\section*{Question}

\textbf{What sets the size of a Raman depolarisation ratio, and when does it reach 3/4?}

For scattering at $90^\circ$ I am given $\rho=3g^2/(45a^2+4g^2)$ for linearly polarised light and $\rho_n=6g^2/(45a^2+7g^2)$ for natural light. Where do these come from, how do they behave when $a$ or $g$ is small, and where is the crossover? I would like numbers for the symmetric stretch $\nu_1$ and the antisymmetric stretch $\nu_3$ of H$_2$O vapour. Also, how fast does $\nu_3$ leave $3/4$ if the two bonds are not quite equivalent?

\section*{Answer}

\subsection*{Premises and averages}

Take non-resonant scattering in Placzek's approximation, with harmonic vibrations and a polarisability $\alpha$ linear in the normal coordinate $Q$. A band is described by a real, symmetric, non-zero tensor $A=\partial\alpha/\partial Q$. The molecules scatter independently and have classical, random orientations. Intensities are summed over the rotational structure, with the frequency factor held constant across a band. For incident and analysed polarisations $\mathbf e$ and $\mathbf e'$, the intensity is then a common factor times $\langle(\mathbf e'\cdot A\,\mathbf e)^2\rangle$.

Define the mean $a$ and the anisotropy $g\ge0$ by
\begin{equation}
a=\tfrac13\operatorname{Tr}A,\qquad g^2=\tfrac12\left[3\operatorname{Tr}A^2-(\operatorname{Tr}A)^2\right].
\end{equation}
The average $\langle A_{ij}A_{kl}\rangle$ is unchanged by rotations, so it is a combination of products of Kronecker deltas. Symmetry in $i,j$ leaves two coefficients:
\begin{equation}
\langle A_{ij}A_{kl}\rangle=\lambda\,\delta_{ij}\delta_{kl}+\mu\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).
\end{equation}
Contracting $i=j$, $k=l$ gives $9a^2=9\lambda+6\mu$. Contracting $i=k$, $j=l$ gives $3a^2+\tfrac23g^2=3\lambda+12\mu$. Hence $\mu=g^2/15$ and $\lambda=a^2-2g^2/45$, so that
\begin{equation}
\langle A_{xx}^2\rangle=\frac{45a^2+4g^2}{45},\quad
\langle A_{xy}^2\rangle=\frac{g^2}{15},\quad
\langle A_{xx}A_{yy}\rangle=\frac{45a^2-2g^2}{45},
\end{equation}
and likewise for any permutation of the axes.

Send the beam along $y$ and observe along $x$, in the limit of zero aperture. Linear light is polarised along $z$; natural light is an equal, incoherent mixture of $z$ and $x$. The depolarisation ratio is the $y$-analysed intensity divided by the $z$-analysed one:
\begin{align}
\rho&=\frac{\langle A_{yz}^2\rangle}{\langle A_{zz}^2\rangle}=\frac{3g^2}{45a^2+4g^2}\le\frac34,\\
\rho_n&=\frac{\langle A_{yz}^2\rangle+\langle A_{yx}^2\rangle}{\langle A_{zz}^2\rangle+\langle A_{zx}^2\rangle}=\frac{6g^2}{45a^2+7g^2}=\frac{2\rho}{1+\rho}\le\frac67.
\end{align}
The bounds follow from $a^2\ge0$ and are reached at $a=0$. For linear light without an analyser, the signal is proportional to the activity $S=45a^2+7g^2$.

\subsection*{One dimensionless parameter}

Express $\alpha$ as a volume (the SI polarisability divided by $4\pi\varepsilon_0$) and let $Q$ be mass-weighted. Both $a$ and $g$ then have dimension length$^2$/mass$^{1/2}$. Laser power, gas density and the frequency factor cancel in the ratios, which depend on the single combination
\begin{equation}
u=\frac{4g^2}{45a^2}:\qquad \rho=\frac34\,\frac{u}{1+u},\qquad \rho_n=\frac{6u}{4+7u}.
\label{eq:scaled}
\end{equation}
Expanding the denominators as geometric series gives
\begin{align}
u\ll1:\quad &\rho=\frac{3u}{4}\left[1-u+O(u^2)\right], &&\rho_n=\frac{3u}{2}\left[1-\frac{7u}{4}+O(u^2)\right],\label{eq:small}\\
u\gg1:\quad &\rho=\frac34\left[1-\frac1u+O(u^{-2})\right], &&\rho_n=\frac67\left[1-\frac{4}{7u}+O(u^{-2})\right].
\end{align}
Thus $\rho$ rises from zero as $g^2/(15a^2)$, and its distance from $3/4$ is quadratic in $a/g$. The quotient $\rho_n/\rho$ falls from $2$ to $8/7$ between these limits.

Define the crossover as the point where the leading small-$u$ term meets the ceiling. For linear light it lies at $u=1$, where $g/|a|=3.35$ and $\rho=3/8$. For natural light it lies at $u=4/7$, where $g/|a|=2.54$ and $\rho_n=3/7$.

In terms of the eigenvalues $p_i$ of $A$,
\begin{equation}
g^2=9a^2-3(p_1p_2+p_2p_3+p_3p_1).
\end{equation}
If no two eigenvalues have opposite signs, then $g^2\le9a^2$, so $u\le4/5$ and $\rho\le1/3$. Reaching the crossover at $u=1$ therefore requires the polarisability to grow along one principal axis of $A$ while it shrinks along another.

\subsection*{A model of the two stretches}

Model H$_2$O as two atoms of mass $m$ bound to an infinitely heavy centre by equivalent bonds at an angle $0<\phi<\pi$. Let a stretch--stretch coupling separate the two bands, and take no stretch--bend coupling. The stretching coordinates are $Q_{1,3}=\sqrt{m/2}\,(\delta r_+\pm\delta r_-)$, where $\delta r_\pm$ are the bond extensions.

In molecular axes $X,Y,Z$ the bonds point along $\mathbf n_\pm=(\pm\sin\frac\phi2,\,0,\,\cos\frac\phi2)$. Let each add an axially symmetric polarisability whose derivative with respect to its own length is
\begin{equation}
T_\pm=b\,\mathbf 1+d\left(\mathbf n_\pm\mathbf n_\pm^{\mathsf T}-\tfrac13\mathbf 1\right),
\end{equation}
with non-zero $b$ and $d$ of dimension length$^2$. The mode tensors are $A^{(1,3)}=(T_+\pm T_-)/\sqrt{2m}$. The first is diagonal. The second has just the elements $A_{XZ}=A_{ZX}=d\sin\phi/\sqrt{2m}$. With $D=1+3\cos^2\phi$,
\begin{equation}
a_1^2=\frac{2b^2}{m},\quad g_1^2=\frac{d^2D}{2m},\qquad
a_3=0,\quad g_3^2=\frac{3d^2\sin^2\phi}{2m}.
\end{equation}
The result $a_3=0$ also follows without the bond model. The reflection that exchanges the bonds reverses $Q_3$ and preserves $\operatorname{Tr}\alpha$, so the trace is even in $Q_3$. Hence $\nu_3$ has $\rho=3/4$ and $\rho_n=6/7$.

The activities scale as $b^2/m$ at fixed $k=d/b$. The mass cancels from the ratios, leaving $k$ and $\phi$:
\begin{equation}
u_1=\frac{k^2D}{45},\qquad \frac{S_3}{S_1}=\frac{21k^2\sin^2\phi}{180+7k^2D}.
\end{equation}

\textbf{Bond anisotropy.} For small $|k|$,
\begin{equation}
\rho_1=\frac{k^2D}{60}\left[1-\frac{k^2D}{45}+\dots\right],\qquad
\frac{S_3}{S_1}=\frac{7k^2\sin^2\phi}{60}\left[1-\frac{7k^2D}{180}+\dots\right].
\end{equation}
The depolarisation of $\nu_1$ and the relative strength of $\nu_3$ thus vanish together, as $k^2$. For large $|k|$,
\begin{equation}
\rho_1=\frac34\left[1-\frac{45}{k^2D}+\dots\right],\qquad
\frac{S_3}{S_1}=\frac{3\sin^2\phi}{D}\left[1-\frac{180}{7k^2D}+\dots\right].
\end{equation}
A totally symmetric mode can therefore come arbitrarily close to $3/4$. The crossover of $\rho_1$ lies at $|k|=\sqrt{45/D}$. That of $S_3/S_1$ lies at $|k|=\sqrt{180/(7D)}$, which is the natural-light crossover $u_1=4/7$.

\textbf{Bond angle.} Since $1\le D\le4$, the angle changes $u_1$ by at most a factor of four. The minimum is at a right angle: for $\phi=\pi/2+\delta$, $u_1=(k^2/45)[1+3\delta^2+O(\delta^4)]$. Near the straight geometry, $\phi=\pi-\epsilon$,
\begin{equation}
u_1=\frac{4k^2}{45}\left[1-\frac34\epsilon^2+O(\epsilon^4)\right],\qquad
\frac{S_3}{S_1}=\frac{21k^2\epsilon^2}{180+28k^2}+O(\epsilon^4).
\end{equation}
The $\nu_3$ band fades as $\epsilon^2$ while its depolarisation ratio stays at $3/4$.

\subsection*{Inequivalent bonds}

Let the bonds have unequal force constants $f\pm\Delta$ and the stretch--stretch coupling $f'\ne0$, with the geometry and $T_\pm$ unchanged. Diagonalising the force-constant matrix mixes the stretches through an angle $\eta$ with $\tan2\eta=|\Delta/f'|$, so that $0<\eta<\pi/4$. With the bonds labelled so that $\Delta/f'<0$, the mode descended from $\nu_3$ has the tensor $A^{(3)}\cos\eta+A^{(1)}\sin\eta$. The two parts have no non-zero element in common, so $a^2=a_1^2\sin^2\eta$ and $g^2=g_3^2\cos^2\eta+g_1^2\sin^2\eta$. Therefore
\begin{equation}
u=u_1+w\cot^2\eta,\qquad w=\frac{k^2\sin^2\phi}{15}.
\label{eq:mix}
\end{equation}
For weak mixing, equation \eqref{eq:scaled} gives
\begin{equation}
\frac34-\rho=\frac{3\tan^2\eta}{4w}\left[1-\frac{1+u_1}{w}\tan^2\eta+\dots\right].
\end{equation}
The mode descended from $\nu_1$ has the tensor $A^{(1)}\cos\eta-A^{(3)}\sin\eta$ and $u=u_1+w\tan^2\eta$, so its leading correction is $\rho-\rho_1=3w\tan^2\eta/[4(1+u_1)^2]$. As $|\Delta/f'|$ grows, $\eta\to\pi/4$: each mode becomes confined to a single bond, and $u\to u_1+w=4k^2/45$, independent of $\phi$.

For the mode descended from $\nu_3$, $u$ falls monotonically towards this limit. It therefore reaches the crossover $u=1$ if and only if $4k^2<45$, and does so at
\begin{equation}
\tan^2\eta_c=\frac{w}{1-u_1}.
\end{equation}
For a nearly straight molecule with $4k^2<45$, this becomes $\eta_c^2=3k^2\epsilon^2/(45-4k^2)$ to leading order. The limits $\eta\to0$ and $\epsilon\to0$ do not commute: taking $\eta\to0$ first gives $3/4$, while taking $\epsilon\to0$ first gives $\rho_1$.

\subsection*{Numbers}

Take $m=1.008$ amu and the assumed model parameters $\phi=105^\circ$, $b=1.0$~\AA$^2$ and $d=1.5$~\AA$^2$. The following values belong to this model of the vapour.

\begin{center}
\begin{tabular}{lcccc}
Mode & $u$ & $S$ (\AA$^4$/amu) & $\rho$ & $\rho_n$\\
\hline
$\nu_1$ & 0.0600 & 98.7 & 0.0425 & 0.0815\\
$\nu_3$ & $\infty$ & 21.9 & $3/4$ & $6/7$
\end{tabular}
\end{center}

Here $k=1.5$ lies below both crossovers, which are at 6.12 for $\rho_1$ and 4.63 for $S_3/S_1$. The leading term of equation \eqref{eq:small} gives $\rho_1\approx0.0450$, and the first correction brings it to 0.0423. The activity ratio is 0.222, against 0.245 from its leading small-$k$ term.

For the mixed mode, $w=0.140$. An assumed mixing angle of $5^\circ$ in equation \eqref{eq:mix} lowers $\rho$ from $3/4$ to 0.711. The crossover $\rho=3/8$ is reached at $\eta_c=21.1^\circ$, and a vibration confined to one bond has $\rho=0.125$.

Compared with the mode descended from $\nu_1$, the mode descended from $\nu_3$ is far more sensitive to unequal bonds, as the plot of $\rho$ against $\eta$ at fixed $k=1.5$ and $\phi=105^\circ$ shows. The upper curve leaves $3/4$ quadratically and falls through the crossover at $\eta_c$, while the lower one rises only slowly from $\rho_1=0.0425$. The two meet at the one-bond value as $\eta\to\pi/4$.

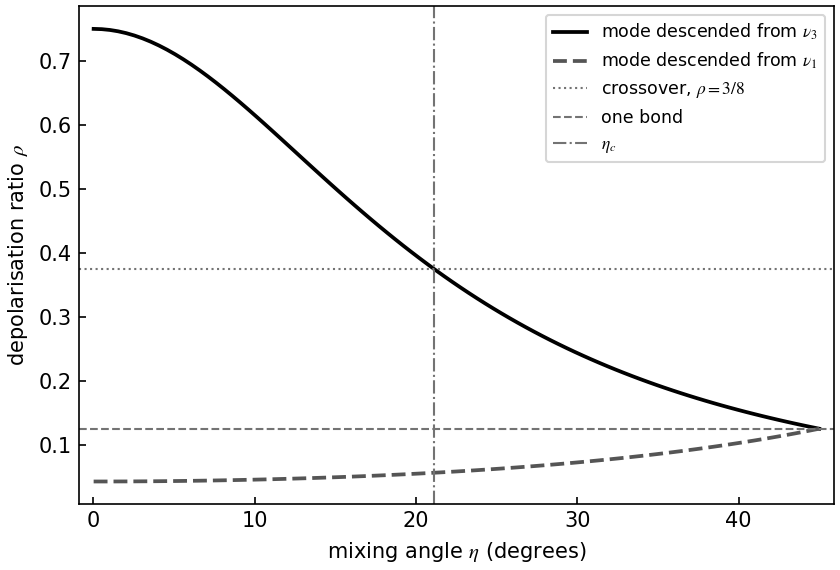

